# Does the stopper absorb the low-frequency photons?

No. The missing photons below about 100 MHz were never emitted. You read the fall of the magenta curve as the stopper filtering out radio waves, but the calculation contains no absorber. It takes an electron created suddenly with 1 MeV of kinetic energy, sends it along a straight path in vacuum, and stops it instantly. Your idea still makes a definite prediction, so it can be tested against the alternative.

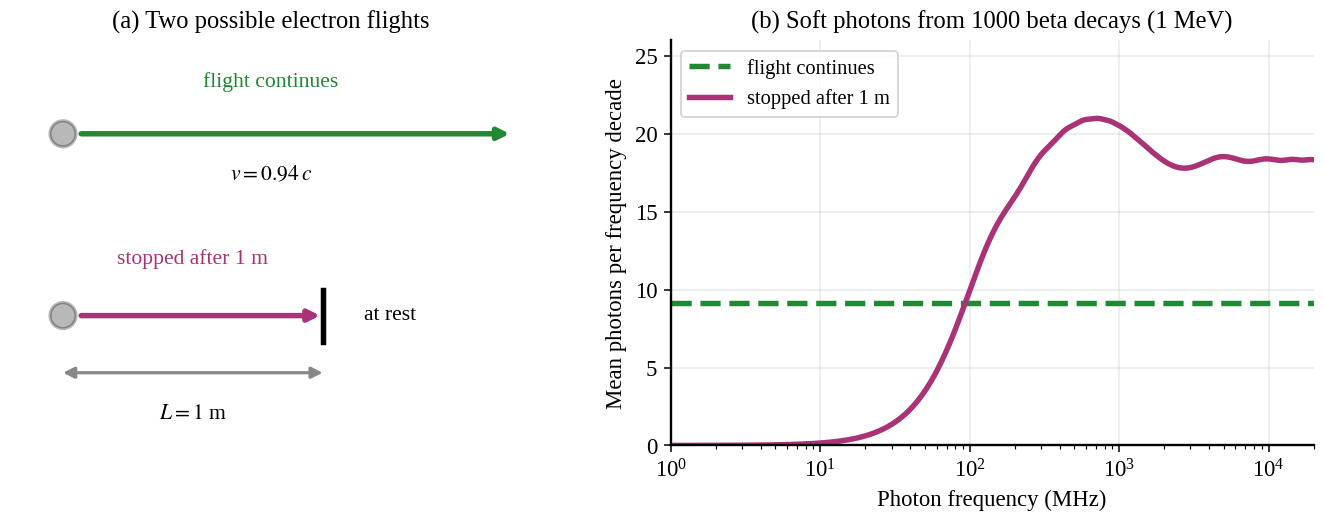

**The two explanations**

Start at the far right of panel (b). The magenta curve settles at twice the height of the dashed green line: one share of photons from the electron's sudden start, an equal share from its sudden stop.

- **Filter:** the two bursts add independently, and the stopper then removes a fraction that depends only on frequency.
- **Interference:** the two bursts add as waves. At low frequency they cancel, because the charge is at rest before and after, and a slow wave barely registers the brief motion between. At 10 MHz the wavelength is 30 m, against a flight of 1 m.

The figure already holds one clue. Follow the magenta curve left from its plateau to the broad hump. There it rises above the sum of the two separate bursts. A filter can only remove photons; interference can also add them.

**The deciding calculation**

Change the flight length from 1 m to 10 m, and keep the electron's speed and the stopper the same.

1. For the filter, choose the transmission that best imitates the 1 m curve below the hump, then leave it alone. Its prediction at 100 MHz stays where the magenta curve is now, at about 10 photons per decade of frequency (for 1000 decays).
2. For interference, only the ratio of flight length to wavelength matters at fixed speed. The whole magenta curve therefore slides one decade to the left without changing height. To get its prediction at 100 MHz for the 10 m flight, read the present curve at 1000 MHz.

Those two readings differ by about a factor of two, so a rough calculation is enough to decide. The crossing with the green line gives a second check: the filter leaves it in place, while interference moves it to about 9 MHz.

**Why not in the laboratory?**

I would do this on a computer first. At room temperature, each radio mode at 100 MHz already holds about $k_BT/hf \approx 6\times10^4$ thermal photons, where $k_B$ is Boltzmann's constant, $T$ the temperature, $h$ Planck's constant and $f$ the frequency. The signal is a few photons from a thousand decays. A real stopper also slows the electron gradually and alters the radiation, so moving it would not be as clean a test as changing one length in the model.